Void through a thin oxide on Si(100): what sets the nucleation barrier, and what does a contaminated patch change?

QUESTION

I have an oxide of thickness 3 nm on Si(100) at 1100 K, under conditions where SiO₂ and Si can react to gaseous SiO. I want the free-energy barrier for opening a cylindrical void through the whole oxide. Metal contamination has raised the oxide/silicon interface energy in a small patch. How do I derive the critical radius and the barrier, does the barrier grow as the square of the thickness, and how large must the patch be for its raised interface energy to set the barrier?

ANSWER

Write the free energy as a function of the void radius, find its maximum, and then let the interface energy differ inside and outside the patch. The result for a uniform interface is

r* = g_ox d / W,  ΔF* = π g_ox² d² / W,
W = g_ox + g_int − g_Si + d f > 0.

1. Premises and conventions

(a) The oxide is a uniform film of thickness d with flat, parallel faces. The void is a right circular cylinder of radius r through the full thickness. The barrier is the highest free energy met as r grows from zero within this family of shapes.

(b) g_ox, g_int and g_Si are free energies per area of the oxide surface, the oxide/silicon interface and the bare silicon surface. They do not depend on r. The oxide is isotropic, so the side wall of the void has the same g_ox as the top face. Edges carry no energy of their own, and elastic energy is left out.

(c) Oxide is removed by the reaction

SiO₂(solid) + Si(solid) → 2 SiO(gas).

The gas is ideal, and its SiO partial pressure p and temperature T are held fixed, also inside the open void. The silicon consumed comes from a reservoir at the bulk chemical potential, and its removal leaves the silicon surface area unchanged. The void floor therefore stays flat, with area πr².

(d) ΔF is the free energy with the void minus that without it, at fixed T and p, and includes the gas produced. A positive ΔF is a cost. The driving force f is the free energy released per volume of oxide decomposed, so f > 0 favours decomposition.

2. The driving force f

Let Ω be the oxide volume per SiO₂ formula unit, and μ the chemical potential per formula unit or atom. One reaction event changes the bulk free energy by

ΔG = 2 μ_SiO(p) − μ_SiO₂ − μ_Si.

Define p_eq as the SiO pressure at which ΔG = 0 for the bulk solids at the same temperature. For an ideal gas dμ = kT dp/p, where k is Boltzmann's constant. Integration from p_eq to p gives

μ_SiO(p) = μ_SiO(p_eq) + kT ln(p/p_eq).

The solids' chemical potentials are held fixed in this comparison, so they cancel against 2 μ_SiO(p_eq). What remains is ΔG = 2kT ln(p/p_eq). Since f = −ΔG/Ω,

f = (2kT/Ω) ln(p_eq/p).  (1)

The factor 2 comes from the two SiO molecules per formula unit of oxide. The sign is positive for p < p_eq.

3. The free-energy balance

Opening the void makes five changes:

• A side wall of area 2πrd appears: +2πrd g_ox.
• A disc of the top oxide face disappears: −πr² g_ox.
• A disc of the oxide/silicon interface disappears: −πr² g_int.
• A disc of bare silicon appears: +πr² g_Si.
• An oxide volume πr²d decomposes: −πr²d f.

The first term is linear in r and the other four are quadratic. Their sum is

ΔF(r) = 2π g_ox d r − π W r²,  (2)

with

W = g_ox + g_int − g_Si + d f.  (3)

W is the free energy gained per area of void floor, before the side wall is paid for. A higher interface energy raises W, because the void removes that interface.

4. Critical radius and barrier

The slope of (2) is

dΔF/dr = 2π (g_ox d − W r).  (4)

If W ≤ 0, the slope is positive at every r, and a void of any size lowers its free energy by closing. If W > 0, the slope vanishes at

r* = g_ox d / W.  (5)

Inserting (5) in (2) gives

ΔF* = 2π g_ox² d²/W − π g_ox² d²/W = π g_ox² d²/W.  (6)

Completing the square shows that this is the global maximum:

ΔF(r) = ΔF* − π W (r − r*)².

Below r* the free energy falls as the void shrinks; above r* it falls as the void grows.

There is a second way to read the result. The side wall acts as a rim with energy τ = g_ox d per length. Growth by dr costs 2πτ dr and gains 2πrW dr. The two balance at r = τ/W, which is (5), and the barrier is πτ²/W. Equations (5) and (6) also combine to

ΔF* = π g_ox d r*,  (7)

which is half the energy of the side wall at the critical radius.

5. Does the barrier grow as d²?

It does if W is held fixed. At fixed f, however, W itself contains d. Put s = g_ox + g_int − g_Si, so that W = s + d f. Then

∂ΔF*/∂d = π g_ox² d (2s + d f)/(s + d f)².  (8)

Take f > 0. There are three cases:

• s > 0: the barrier rises with d at every thickness.
• s = 0: ΔF* = π g_ox² d/f, which is linear in d.
• s < 0: W > 0 requires d > |s|/f. The barrier diverges as d approaches this limit from above, falls to a minimum at d = 2|s|/f, and rises beyond it. The minimum value is 4π g_ox²|s|/f².

In the last case a thinner oxide can have a higher barrier, because it supplies less decomposition energy per area to pay for the bare silicon.

6. A contaminated patch

Let the interface energy be g_int + δ, with δ > 0, inside a circular patch of radius a, and g_int outside it. The void is centred on the patch. The values of g_ox, g_Si and f are the same inside and outside. Write

W₀ = W from (3) with the clean g_int,  W₁ = W₀ + δ,
r₀ = g_ox d/W₀,  r₁ = g_ox d/W₁,
B₀ = π g_ox² d²/W₀,  B₁ = π g_ox² d²/W₁,

and take W₀ > 0. Then r₁ < r₀ and B₁ < B₀.

While the void is inside the patch, r ≤ a, it removes raised interface over its whole floor:

ΔF = 2π g_ox d r − π W₁ r².  (9)

Once r ≥ a, the extra gain is fixed at δ times the patch area:

ΔF = 2π g_ox d r − π W₀ r² − π δ a².  (10)

The two expressions agree at r = a. Their slopes are 2π(g_ox d − W₁r) inside and 2π(g_ox d − W₀r) outside, so the inner one changes sign at r₁ and the outer one at r₀. This leaves three cases:

• a ≤ r₁. The free energy rises up to r₀, where it equals B₀ − πδa².
• r₁ < a < r₀. There is a maximum B₁ at r₁, a dip at r = a, and a second maximum B₀ − πδa² at r₀. The barrier is the higher of the two.
• a ≥ r₀. The free energy falls everywhere beyond r₁, and the barrier is B₁.

To compare the two maxima in the middle case, subtract the uniform barriers:

B₀ − B₁ = π g_ox² d² (1/W₀ − 1/W₁) = π g_ox² d² δ/(W₀W₁) = π δ r₀ r₁.  (11)

Hence B₁ ≥ B₀ − πδa² exactly when a² ≥ r₀r₁. Since √(r₀r₁) lies between r₁ and r₀, one rule covers all three cases:

barrier = B₁ if a ≥ √(r₀r₁),
barrier = B₀ − πδa² if a < √(r₀r₁).  (12)

So the patch need not cover the clean critical void. It must reach the geometric mean of the two critical radii for (6) to hold with the raised interface energy.

Equation (11) also gives the sensitivity to a small rise. As δ → 0, r₁ → r₀, and the barrier over a sufficiently large patch falls by δ times the area of the critical void, πr₀².

If contamination also raises g_Si in the patch by δ_Si, equation (3) shows that δ must be replaced by δ − δ_Si. A barrier reduction then requires the interface energy to rise by more than the silicon surface energy.

7. Numbers for the 3 nm oxide

The following parameters are assumed, so the results belong to this model of an oxide on Si(100):

• g_ox = 0.3 J/m², clean g_int = 0.5 J/m², g_Si = 1.4 J/m²
• interface-energy rise δ = 0.5 J/m² in a patch of radius a = 2 nm
• Ω = 0.045 nm³ and p_eq/p = 2

From (1), f = 4.68 × 10⁸ J/m³, so the oxide contributes d f = 1.40 J/m² to W.

Clean interface:
W₀ = 0.804 J/m²
r₀ = 1.12 nm
B₀ = 19.8 eV = 209 kT

Contaminated interface:
W₁ = 1.30 J/m²
r₁ = 0.690 nm
B₁ = 12.2 eV = 129 kT

The patch radius exceeds r₀, so the third case of section 6 applies and the barrier is B₁. Contamination lowers it by 7.58 eV. The Boltzmann factor exp(−ΔF*/kT) of a critical void rises by a factor of 5.4 × 10³⁴, but its value over the patch is still 1.5 × 10⁻⁵⁶.

The plot below shows ΔF(r) for the clean interface and for three patch radii a, with d = 3 nm, T = 1100 K, δ = 0.5 J/m² and the other parameters as listed above. The smallest patch lowers the maximum but leaves it at r₀, while the largest gives a single, lower maximum at r₁. The middle patch, with a close to √(r₀r₁), gives two nearly equal maxima with a dip between them, which is where the rule (12) changes over.

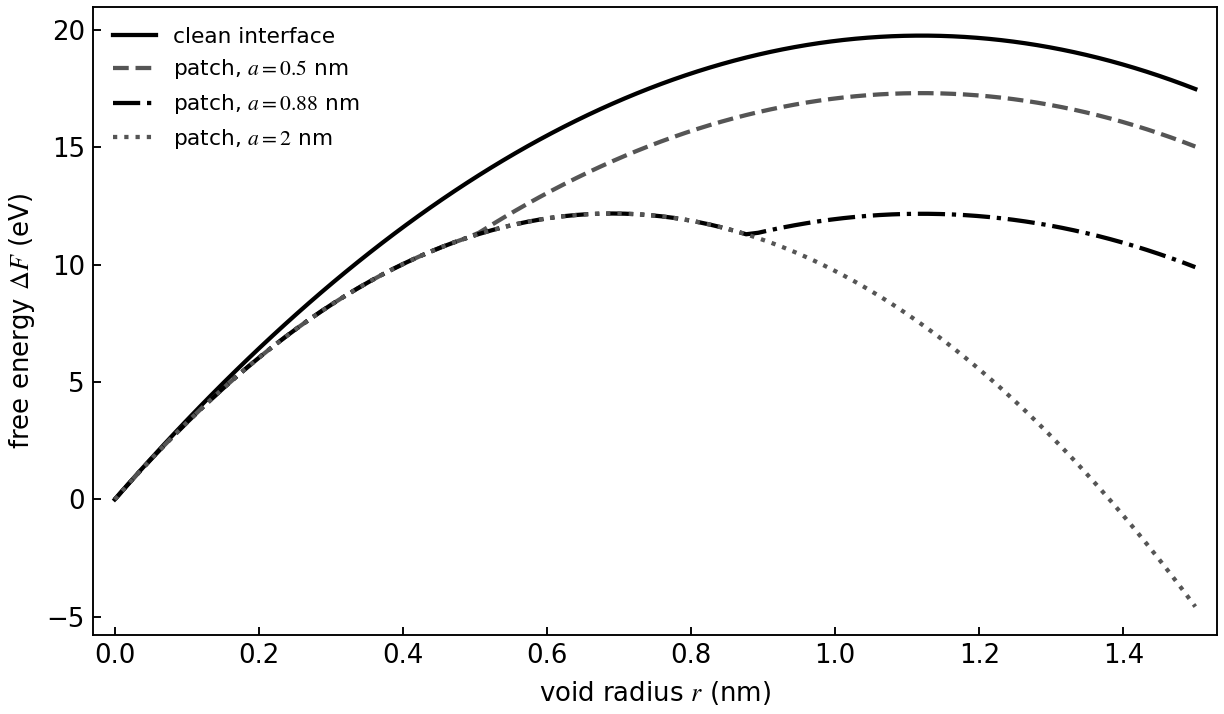

Equation (7) shows how far a larger δ could take this model. Require the critical radius to be no smaller than the length ℓ = Ω^(1/3) = 0.356 nm associated with one formula unit. With g_ox and d fixed, the barrier then cannot fall below π g_ox d ℓ = 6.28 eV, or 66.2 kT. That bound is reached at δ = g_ox d/ℓ − W₀ = 1.73 J/m².

For the stated contamination, the void must therefore reach a radius of 0.690 nm, against a barrier of 12.2 eV, before further growth lowers its free energy.